We treated the drift layer of a unipolar power device analytically, as a uniformly doped, one-dimensional slab with fixed mobility $\mu$ and fixed peak field at breakdown $E_c$. Its figure of merit is $V^2/R$, where $V$ is the blocking voltage and $R$ the on-resistance times area. The design variable $s$ is the fraction of $E_c$ lost between the junction and the far side of the layer. At fixed thickness $W$, $s$ is proportional to the doping, so that $1/R\propto s$ and $V=E_cW(1-s/2)$. Figure 1 shows what a small increase in doping gains in conductance and costs in blocking.

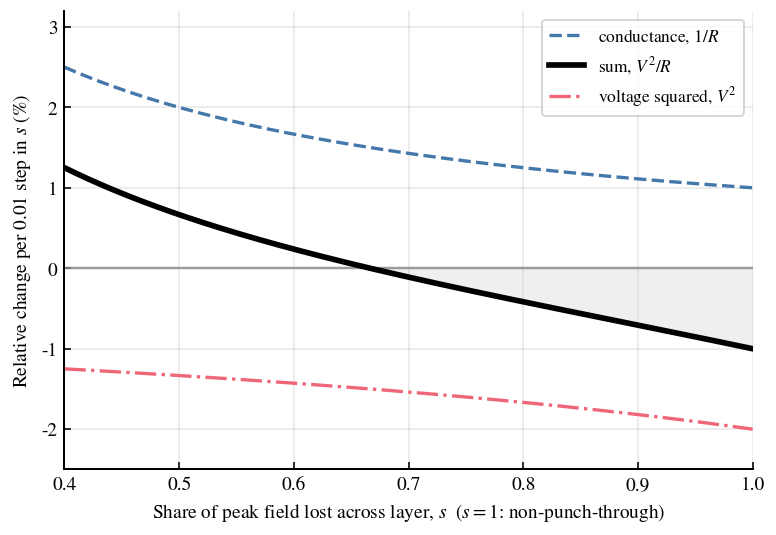

**Figure 1.** Relative change of conductance $1/R$ (blue, dashed), squared blocking voltage $V^2$ (salmon, dash-dotted) and their product $V^2/R$ (black, solid) when $s$ is raised by 0.01 at fixed thickness, mobility and peak field. Values are local slopes, scaled to a step of 0.01. The right-hand edge, $s=1$, is the non-punch-through layer, whose field just vanishes at the far side; for $s<1$ the field is still finite there. Grey shading marks the range in which further doping lowers $V^2/R$. One percent per 0.01 step equals a logarithmic slope of 1, so an area between the black curve and zero, in axis units, is a change in $\ln(V^2/R)$.

The best uniform layer lies where the black curve crosses zero, and its advantage over the non-punch-through design follows from the grey area. The lower edge of this area is nearly straight, so a triangle suffices: its base runs from the crossing to $s=1$, and its height is the depth of the black curve at the right-hand edge. The area is about 0.17, and $e^{0.17}\approx1.19$. Since $V^2/R$ does not depend on $W$ in this model, both layers can be rescaled to the same blocking voltage. The optimum then has about 16% less resistance. Permittivity, mobility and critical field all cancel from this ratio.

The same construction ranks the two ends of the plotted range. A chord from the crossing to the left end of the black curve closes a second triangle, shorter in base but taller, whose area is again 0.17. The curvature therefore decides. On the left the black curve sags visibly below its chord, and the area under it is smaller than the triangle; on the right there is hardly any such correction. Going from $s=1$ down to $s=0.4$ thus gains slightly more on the way to the optimum than it loses beyond it, and the lightly doped layer finishes marginally ahead. With $W\propto1/(1-s/2)$ at equal voltage, it does so with only $0.5/0.8\approx63\%$ of the non-punch-through thickness: the shorter current path makes up for the lower electron density.

This near-tie depends on holding $E_c$ fixed. If breakdown is instead described by an ionisation coefficient proportional to the seventh power of the field, the cube of the peak field at fixed voltage varies approximately as $[s(1-s/2)]^{1/2}$. Between $s=1$ and $s=0.4$ this factor falls by $1-\sqrt{0.32/0.50}=20\%$, far more than the small lead obtained above, and the non-punch-through layer becomes the better of the two. The optimum itself is more robust: it moves to $s=0.75$ and keeps an advantage of 13.5% in $V^2/R$ over the non-punch-through layer. Moderate punch-through therefore pays under both descriptions of breakdown, whereas the merit of a very lightly doped layer depends on how the critical field responds to doping.